# How an electron-beam etch spot responds to its settings

Dear colleague,

A spot etched into SiO$_2$ by a focused beam in XeF$_2$ becomes wider than the beam when electrons use up adsorbed precursor at the spot centre. Suppose you change one condition: the current, the gas pressure, the sample temperature, the focus or the chopping of the beam. Does the spot widen or narrow, and by how much? One width law answers all five cases, so I derive it first.

## The width law

Widths are full widths at half maximum. The beam energy stays at 5000 eV. The beam has width $F$ and the electron flux at distance $r$ from its axis is

$$f(r)=f_0\,u(r),\qquad u(r)=2^{-4r^2/F^2},\qquad f_0=\frac{4\ln 2}{\pi F^2}\,\frac{I}{e},$$

where $I$ is the current and $e$ the elementary charge. The prefactor makes the flux integrate to $I/e$ over the surface.

Let $\theta$ be the fraction of adsorption sites that hold a precursor molecule. The premises are a flat surface, uniform gas supply, at most one molecule per site and no surface diffusion. Then each point has its own balance:

$$\frac{d\theta}{dt}=k_r(1-\theta)-k_d\theta-\sigma f\theta .$$

Here $k_r$ is the refill rate of an empty site, $k_d$ is the thermal desorption rate, and $\sigma$ is an effective cross section for electron-driven loss. The model assigns all loss, including that caused by secondary electrons, to the point where the primary electron lands.

For an ideal gas of molecular mass $m$, pressure $p$ and temperature $T_g$, the Hertz–Knudsen flux gives

$$k_r=\frac{s}{n_0}\,\frac{p}{\sqrt{2\pi m k_BT_g}},$$

with $s$ the sticking probability on an empty site and $n_0$ the site density.

Write $k=k_r+k_d$ and $\nu=\sigma f_0$. In the steady state

$$\theta(r)=\frac{k_r}{k+\nu u(r)} .$$

If an electron-driven loss event removes a mean solid volume $V$, the same at every point, the etch rate is

$$R(r)=Vn_0\,\nu u\,\theta=Vn_0k_r\,\frac{Ku}{1+Ku},\qquad K=\frac{\nu}{k_r+k_d}.$$

The depletion number $K$ compares the peak electron-driven loss rate with the sum of the refill and desorption rates.

At the centre $u=1$. The half-maximum condition is therefore

$$\frac{u}{1+Ku}=\frac{1}{2(1+K)}\quad\Longrightarrow\quad 2u(1+K)=1+Ku\quad\Longrightarrow\quad u=\frac{1}{2+K}.$$

Since $u=2^{-4r^2/F^2}$, the full width $W=2r$ is

$$\boxed{W=F\sqrt{\log_2(2+K)}}$$

For $K\to0$ this returns $W=F$. For larger $K$ the centre approaches the supply limit $Vn_0k_r$, while the rim still responds to added electrons. The profile flattens at the top and its half-height points move outward.

## How strongly can the width respond?

For a change of $K$ at fixed $F$, differentiation of $\ln W$ gives the logarithmic slope

$$S=\frac{d\ln W}{d\ln K}=\frac{K}{2(2+K)\ln(2+K)} .$$

It is positive for every $K>0$. Its derivative has the sign of $2\ln(2+K)-K$. This expression starts at $2\ln2$, decreases for $K>0$ and has one positive zero, $K_*=$ 3.36. There $\ln(2+K_*)=K_*/2$, so the largest slope is

$$S_{\max}=\frac{1}{2+K_*},$$

which equals 0.187. Doubling $K$ at fixed $F$ therefore multiplies the width by at most $2^{S_{\max}}=$ 1.14, whatever the starting point.

## The reference spot

Take $I=$ 10⁻¹⁰ A, $F=$ 20 nm, and a pressure of 1 Pa at the surface. Gas and sample are both at 300 K, and the XeF$_2$ mass is 169.3 amu. The remaining parameters are assumed: $s=$ 0.5, $n_0=$ 3 nm$^{-2}$, $k_d=$ 1000 s$^{-1}$ and $\sigma=$ 0.01 nm$^2$. The numbers below thus belong to this model of your experiment.

The formulas give:

- refill rate $k_r=$ 1950 s$^{-1}$;
- peak electron-driven loss rate $\nu=$ 1.38 × 10⁴ s$^{-1}$;
- depletion number $K=$ 4.67;
- spot width $W=$ 33.1 nm, or 1.65 times the beam width;
- logarithmic slope $S=$ 0.184.

The central coverage is 0.117, against 0.661 far outside the beam. In each case below, one condition changes from this reference and everything else stays fixed.

## Change 1: double the beam current

**Reasoning.** Twice the current at fixed $F$ doubles $f_0$ and hence $K$. The centre is depleted further, so the spot widens. With the slope held at its reference value, the predicted width factor is $2^S=$ 1.14.

**Calculation.** With $K=$ 9.34, the width law gives $W=$ 37.4 nm, a factor of 1.13.

Where does the additional etching go? The peak rate is $R(0)=Vn_0k_rK/(1+K)$, and it rises by a factor of 1.10. For the volume removed per unit time, use $2\pi r\,dr=-(\pi F^2/4\ln2)\,du/u$:

$$Q=\int_0^\infty R\,2\pi r\,dr=Vn_0k_r\frac{\pi F^2}{4\ln2}\int_0^1\frac{K\,du}{1+Ku}
=Vn_0k_r\frac{\pi F^2}{4\ln2}\ln(1+K).$$

This volume rate rises by a factor of 1.35. It grows more than the peak rate because the less depleted rim gains more, in proportion, than the centre.

## Change 2: double the precursor pressure

**Reasoning.** More gas refills the centre faster, so $K$ falls and the spot narrows. Desorption does not change with pressure, which weakens the response:

$$\frac{d\ln W}{d\ln p}=-S\,\frac{k_r}{k_r+k_d}.$$

At the reference point this slope is −0.122. Extended over a doubling, it predicts a width factor of 0.919.

**Calculation.** The refill rate becomes $2k_r$, so

$$K=\frac{\nu}{2k_r+k_d}.$$

This equals 2.81. The new width is 30.1 nm, a factor of 0.910. The peak etch rate rises by a factor of 1.79: the spot becomes narrower and etches faster.

## Change 3: warm the sample

**Reasoning.** Suppose warming raises $k_d$ while the gas temperature, $s$, $n_0$ and $\sigma$ remain fixed. Molecules then leave sooner by themselves, and electrons account for a smaller share of the loss. Again $K$ falls and the spot narrows. This time, however, no extra precursor arrives, so the peak rate must fall.

For the size, let $k_d\propto e^{-E_d/k_BT}$ with a constant prefactor and an assumed desorption energy $E_d=$ 0.5 eV. Then

$$\frac{d\ln W}{dT}=-S\,\frac{k_d}{k_r+k_d}\,\frac{E_d}{k_BT^2}.$$

At the reference point the width shrinks at 0.403 % per kelvin.

**Calculation.** Choose the warmer temperature $T'$ so that desorption grows by exactly the original refill rate, $k_d'=k_d+k_r$. The temperature law gives

$$\frac1{T'}=\frac1T-\frac{k_B}{E_d}\ln\frac{k_d+k_r}{k_d},$$

hence $T'=$ 318 K, a warming of 17.8 K. The denominator of $K$ is now $2k_r+k_d$, the same as after doubling the pressure. The width is therefore the same too: 30.1 nm.

The rates differ. Warming multiplies the peak rate by 0.896, half the factor found for doubled pressure, because $k_r$ itself has not doubled. Two spots can share one width and one normalised profile while their absolute etch rates differ by a factor of two.

## Change 4: halve the beam width at fixed current

**Reasoning.** Two effects compete. A smaller $F$ shrinks the whole profile, but it also concentrates the electrons: $K$ varies as $1/F^2$ and becomes four times as large. Which effect wins? Differentiation with this dependence gives

$$\frac{d\ln W}{d\ln F}=1-2S .$$

From the bound on $S$, this slope is at least $K_*/(2+K_*)=$ 0.627, which is positive. A sharper focus therefore narrows the etched spot at every $K$ in this model. The slope is also below 1, so the spot shrinks by a smaller factor than the beam. Halving $F$ must leave a width factor between 1/2 and 0.648.

**Calculation.** With $K=$ 18.7, the width becomes 20.9 nm, a factor of 0.632. Without the rise in $K$, it would have been 16.5 nm. The difference is the part of the sharper focus that depletion takes back.

The peak rate rises by a factor of 1.15, but the volume rate is multiplied by 0.429. It falls because the irradiated area shrinks by a factor of four, while the logarithm in $Q$, which is concave in $K$ and vanishes with $K$, grows by a factor of less than four.

## Change 5: chop the beam

**Reasoning.** Let the beam be on for a fraction $d$ of each period $T_c$, with the on-current unchanged. In the pauses precursor returns without electron-driven loss, so depletion should weaken and the spot should narrow.

For rapid chopping the size follows from the balance over one period. In the periodic state the net change of $\theta$ is zero:

$$k_rT_c-k\int_{\text{period}}\theta\,dt-\sigma f\int_{\text{on}}\theta\,dt=0 .$$

Because $0\le\theta\le1$, the speed $|d\theta/dt|$ cannot exceed $k+\nu$. In the limit $(k+\nu)T_c\to0$, the coverage is thus constant through the period, and

$$\theta=\frac{k_r}{k+d\,\sigma f}.$$

The time-averaged etch rate has the earlier form with $K$ replaced by $dK$. For $d=1/2$, the reference slope predicts a width factor of $2^{-S}=$ 0.880.

The time scale to compare with $T_c$ is $1/(k+\nu)=$ 5.98 × 10⁻⁵ s.

**Calculation.** In the rapid limit at $d=1/2$, the effective depletion number is 2.34. The width is 29.1 nm, a factor of 0.879. The mean peak rate is multiplied by 0.850. It falls by less than half because the coverage during the on-time is higher than under the steady beam.

If you also double the on-current, the product $dK$ returns to its original value. The rapidly chopped spot then has the same width and mean etch rate as the original steady spot. At fixed mean current, rapid chopping gives no narrowing.

## The five answers together

The last column is the central etch rate relative to the reference, averaged over time for the chopped beam.

| Change | Effective $K$ | $W$ (nm) | Width factor | Peak-rate factor |
|---|---:|---:|---:|---:|
| Reference | 4.67 | 33.1 | 1 | 1 |
| Current doubled | 9.34 | 37.4 | 1.13 | 1.10 |
| Pressure doubled | 2.81 | 30.1 | 0.910 | 1.79 |
| Sample warmed | 2.81 | 30.1 | 0.910 | 0.896 |
| Beam width halved | 18.7 | 20.9 | 0.632 | 1.15 |
| Rapid chopping, $d=1/2$ | 2.34 | 29.1 | 0.879 | 0.850 |

## Turning the question round

Suppose you want the spot to be no wider than $w=$ 1.25 times the beam width, without changing the focus. How much must the pressure rise, or the current fall?

**Reasoning.** Either change must lower $K$ to the same target. Since the width depends on $K$ through the square root of a logarithm, a modest narrowing requires a large change of $K$. More pressure also raises the supply limit, whereas less current gives up etch rate.

**Calculation.** Inverting the width law gives

$$K_w=2^{w^2}-2,$$

which is 0.954. By pressure alone, the required refill rate is $\nu/K_w-k_d$, so the pressure must be multiplied by

$$\frac{p_w}{p}=\frac{\nu/K_w-k_d}{k_r}.$$

This factor is 6.90, and the peak etch rate changes by a factor of 4.09. By current alone, the current must be multiplied by $K_w/K=$ 0.204, and the peak rate changes by a factor of 0.593. Both routes give a width of 25 nm, but the pressure route etches faster than the current route by the full pressure factor, because at equal $K$ the rate is proportional to $k_r$.

How does the spot width respond when the current, the pressure or the beam width is changed by other factors? The plot varies each setting alone about the reference spot, with the others held at $I=$ 10⁻¹⁰ A, $p=$ 1 Pa and $F=$ 20 nm, and both temperatures at 300 K. The beam width has the steepest curve, while the flatter pressure and current curves reach the target of 25 nm only at factors of 6.90 and 0.204.

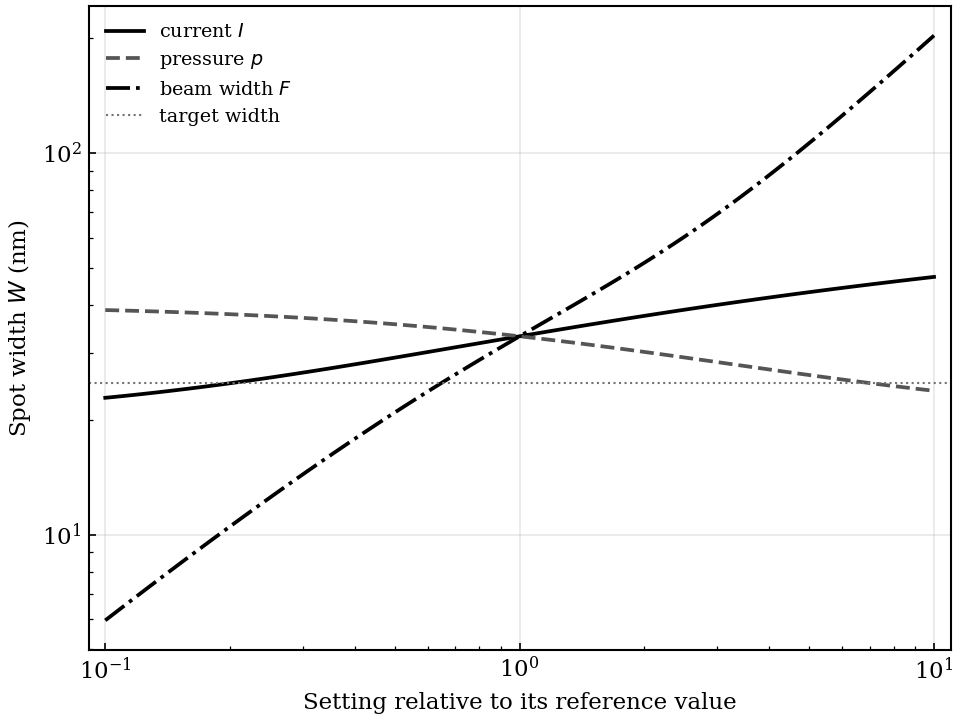

